# Appendix: Response of the optimum nitrogen coverage on terraces and steps

## Premises and the result

A series of model metals is exposed to N₂, H₂ and NH₃. Nitrogen dissociates on pairs of equal sites, either on close-packed terraces or at steps, and this step limits the rate. The reaction energy $\Delta E$ refers to

$$\mathrm{N_2(g)} + 2\,{*} \rightarrow 2\,\mathrm{N{*}}$$

per N₂ molecule and is negative when heat is released. Each kind of site has its own $\Delta E$. The barrier follows a Brønsted–Evans–Polanyi line, and the forward rate per site is

$$E_a = g\,\Delta E + b,\qquad r = A\,e^{-E_a/k_BT}(1-\theta)^2,\qquad 0<g<1. \tag{1}$$

Here $\theta$ is the fraction of sites covered by N, and all other sites are empty. The factor $A$ contains the N₂ pressure. It is the same for all metals and both kinds of site, and it does not depend on temperature.

Adsorbed nitrogen is in equilibrium with the gas through $\mathrm{N{*}}+\tfrac32\mathrm{H_2}\rightleftharpoons\mathrm{NH_3}+{*}$. Removing one N atom costs $-\Delta E/2$ plus a gas-phase term common to all metals. With equal adsorption entropies and no interaction between adsorbed atoms,

$$\frac{\theta}{1-\theta} = C\,e^{-\Delta E/2k_BT},\qquad C\propto \frac{p_{\mathrm{NH_3}}}{p_{\mathrm{H_2}}^{3/2}}\ \text{ at fixed } T. \tag{2}$$

Equation (2) gives $e^{-\Delta E/k_BT}=[\theta/(1-\theta)]^2C^{-2}$. Raising this to the power $g$ and inserting it in (1) removes $\Delta E$:

$$r = A\,e^{-b/k_BT}\,C^{-2g}\,\theta^{2g}(1-\theta)^{2-2g}. \tag{3}$$

Let $\Delta E$ vary continuously along the series at fixed $g$, $b$, $C$ and $T$. Then

$$\frac{\partial\ln r}{\partial\theta}=\frac{2(g-\theta)}{\theta(1-\theta)},$$

which is positive below $\theta=g$ and negative above it. The rate therefore has its maximum at

$$\theta^*=g,\qquad \Delta E^*=2k_BT\ln\frac{C(1-g)}{g},\qquad r^*=A\,e^{-b/k_BT}\,C^{-2g}\left[g^g(1-g)^{1-g}\right]^2. \tag{4}$$

A metal away from the optimum has a ratio $\theta/(1-\theta)$ that is $\varphi$ times the optimum ratio $g/(1-g)$. Its coverage and its rate relative to the maximum follow from (3):

$$\theta=\frac{g\varphi}{1-g+g\varphi},\qquad \rho(\varphi)=\frac{r}{r^*}=\left[\frac{\varphi^{g}}{1-g+g\varphi}\right]^2. \tag{5}$$

## The question

The base state has $T=$ 700 K and the assumed values $g=$ 0.85 for both kinds of site, $C=$ 10⁻⁴, $b=$ 2.1 eV on terraces and $b=$ 1.5 eV at steps. Equation (4) gives $\theta^*=$ 0.85 and $\Delta E^*=$ −1.32 eV. The barrier at the optimum is 0.978 eV on terraces and 0.378 eV at steps.

**One quantity is changed at a time. How do the optimum coverage, the optimum reaction energy and the maximum rate respond, and what happens on a metal that was optimal before the change?** The latter is called the retained metal. All numbers belong to this model. In each state computed below $\Delta E$ is negative and the barrier positive.

## Change 1: from terrace to step at equal slope

**Reasoning.** Only $b$ changes, and it becomes smaller. It multiplies the rates of all metals by the same factor, so the position of the maximum cannot move. Coverage and optimum reaction energy stay, while the rate rises. The retained metal, compared at equal local $\Delta E$, remains the best one.

**Calculation.** From (4),

$$\frac{r^*_{\rm step}}{r^*_{\rm terrace}}=e^{(b_{\rm terrace}-b_{\rm step})/k_BT}.$$

The factor is 2.09 × 10⁴. Steps and terraces contribute equally to the total rate when the number of step sites divided by the number of terrace sites is the inverse of this factor, 4.79 × 10⁻⁵.

## Change 2: more ammonia in the gas

The NH₃ pressure is raised by a factor $f=$ 10 at fixed H₂ and N₂ pressures. The surface is a terrace.

**Reasoning.** $C$ grows by $f$, and nitrogen blocks more sites on the retained metal. The optimum coverage does not contain $C$, so it stays at $g$. To restore it, the metal must bind nitrogen more weakly: $\Delta E^*$ rises. The barrier rises with it, so even the new best metal is slower than the old one was.

**Calculation.** Equation (4) gives

$$\delta\Delta E^*=2k_BT\ln f,\qquad \frac{r^*_{\rm new}}{r^*_{\rm old}}=f^{-2g}.$$

The optimum moves by 0.278 eV, and the maximum rate is multiplied by 0.0200. On the retained metal $\varphi=f$, and the coverage becomes 0.983. Its barrier is unchanged, so its rate changes through the empty sites alone:

$$\frac{r_{\rm new}}{r_{\rm old}}=\frac{1}{(1-g+gf)^2}.$$

This factor is 0.0134. Choosing the new best metal instead of the retained one gains a factor of 1.49.

The slope $g$ sets the sensitivity: the logarithm of the maximum rate falls by $2g$ for each unit of $\ln p_{\mathrm{NH_3}}$. Terraces and steps with equal $g$ therefore lose the same factor, although their rates differ.

How does the extra ammonia change the rate along the whole series of metals? The plot shows the terrace rate, relative to the old maximum, against $\Delta E$ before and after the NH₃ pressure is raised by a factor of 10, with $T=$ 700 K, $g=$ 0.85 and an initial $C=$ 10⁻⁴. The maximum becomes lower and moves to weaker binding; the loss is large on metals that bind nitrogen strongly and shrinks towards weak binding, where the two curves approach each other.

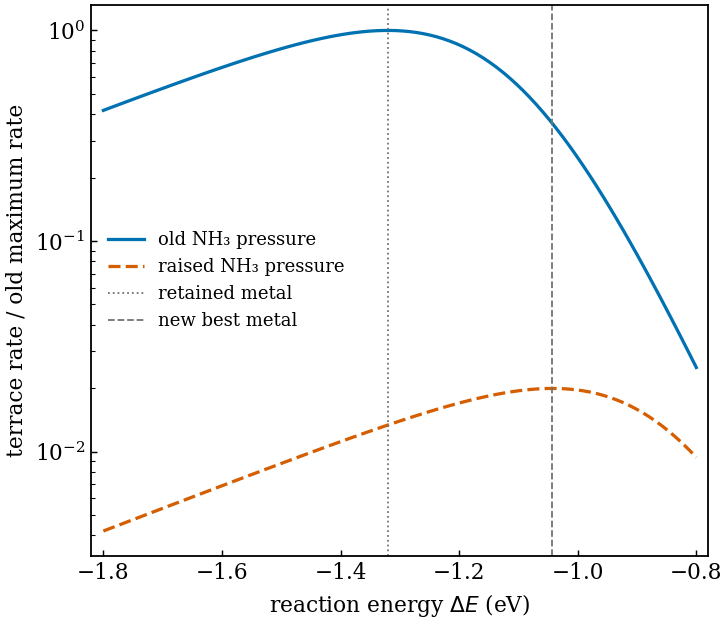

## Change 3: steps bind nitrogen more strongly

So far a step and a terrace were compared at equal local $\Delta E$. Now the step of each metal has a reaction energy lower than that of its terrace by an assumed $s=$ 0.2 eV. The slope and $b$ of the step line stay.

**Reasoning.** The step obeys (4) in terms of its own $\Delta E$. Its optimum coverage and maximum rate are unchanged, but another metal reaches them: one whose terrace value lies higher by $s$. On the metal that is optimal for terraces, the step is too full. Its lower barrier does not make up for the lost sites, because $\rho\le1$.

**Calculation.** The best metal for steps has a terrace value of −1.12 eV. On the retained metal $\varphi=e^{s/2k_BT}=$ 5.25. Equation (5) gives a step coverage of 0.967 and a step rate of 0.788 times the step maximum. Together with the factor of change 1, a step site on this metal is 1.65 × 10⁴ times as fast as a terrace site.

**The opposite sign.** If steps bound nitrogen more weakly by the same $s$, then $\varphi=e^{-s/2k_BT}$. The step coverage would be 0.519 and the rate 0.613 times the maximum. The loss is larger on this side, and the slope explains why. Equations (1) and (2) give

$$\frac{\partial\ln r}{\partial\Delta E}=\frac{\theta-g}{k_BT}. \tag{6}$$

Let $\theta_-$ and $\theta_+$ be the coverages at equal distances $x$ below and above $\Delta E^*$. With $u=x/2k_BT$ and $L=\ln[g/(1-g)]$,

$$\theta_-+\theta_+=1+\frac{\sinh L}{\cosh L+\cosh u}.$$

At $u=0$ the sum is $2g$. For $g>\tfrac12$, $L$ is positive and the sum falls as $u$ grows. Hence $g-\theta_+>\theta_--g$, and by (6) the rate falls faster towards weak binding.

## Change 4: a slightly different slope at steps

The step slope is raised from 0.85 to an assumed $g'=$ 0.90, with $b$ at steps fixed. The old and new lines thus cross at $\Delta E=0$.

**Reasoning.** The optimum coverage rises by the same amount as the slope. A higher coverage at unchanged $C$ needs stronger binding, so $\Delta E^*$ falls. The coverage of the retained metal does not respond, since (2) contains no slope. Its barrier drops because its $\Delta E$ is negative, and the rate rises.

**Calculation.** The optimum moves by

$$\delta\Delta E^*=2k_BT\ln\frac{g(1-g')}{g'(1-g)},$$

which is −0.0558 eV. Differentiating $\ln r^*$ in (4) at fixed $b$, $C$ and $T$ gives

$$\frac{\partial\ln r^*}{\partial g}=-2\ln\frac{C(1-g)}{g}=-\frac{\Delta E^*}{k_BT}.$$

The first-order estimate $e^{-(g'-g)\Delta E^*/k_BT}$ is 2.99. It is also the full factor for the retained metal, where only the barrier changes. The ratio of the two maxima from (4) is 3.05.

The effect on the rate depends on where the lines cross. If they cross at the old optimum $\Delta E^*$ instead, the retained metal keeps its barrier and its rate. The maximum then grows by a factor of 1.02, gained by the choice of a new metal. The shifts of $\theta^*$ and $\Delta E^*$ are the same in both cases, because they do not contain $b$.

## Change 5: higher temperature at fixed $C$

The temperature of the terrace is raised to 750 K. The ratio $p_{\mathrm{NH_3}}/p_{\mathrm{H_2}}^{3/2}$ is adjusted so that $C$ keeps its value, and the N₂ pressure is fixed.

**Reasoning.** The optimum coverage contains no temperature and stays. Since $\Delta E^*$ is proportional to $T$ at fixed $C$ and is negative here, the optimum moves to stronger binding. The retained metal loses nitrogen and falls below the optimum coverage. Its rate rises both through the barrier and through the freed sites.

**Calculation.** The optimum moves by −0.0943 eV. In (4) the maximum rate depends on temperature through $b$ alone:

$$\frac{r^*(T')}{r^*(T)}=\exp\left[\frac{b}{k_B}\left(\frac1T-\frac1{T'}\right)\right].$$

This factor is 10.2. On the retained metal

$$\varphi=\exp\left[\frac{\Delta E^*(T)}{2k_B}\left(\frac1T-\frac1{T'}\right)\right],$$

which is 0.482. The coverage drops to 0.732, and the rate is multiplied by 9.40. The barrier term alone would give 2.95; the freed sites supply the remaining factor of 3.19.

## Summary of the responses

Changes 1, 2 and 5 start from the terrace, changes 3 and 4 from the step. For change 3 the shift refers to the terrace value of the best metal.

| Change | New $\theta^*$ | Shift of optimum $\Delta E$ (eV) | Factor on maximum rate | Factor on retained metal |
|---|---|---|---|---|
| 1. Terrace to step | 0.85 | 0 | 2.09 × 10⁴ | 2.09 × 10⁴ |
| 2. More NH₃ | 0.85 | 0.278 | 0.0200 | 0.0134 |
| 3. Stronger binding at steps | 0.85 | 0.2 | 1 | 0.788 |
| 4. Steeper line, fixed $b$ | 0.90 | −0.0558 | 3.05 | 2.99 |
| 5. Higher $T$, fixed $C$ | 0.85 | −0.0943 | 10.2 | 9.40 |

Of the five changes, the change of slope alone moves the optimum coverage. The other four alter the rate, the metal that reaches the optimum, or both.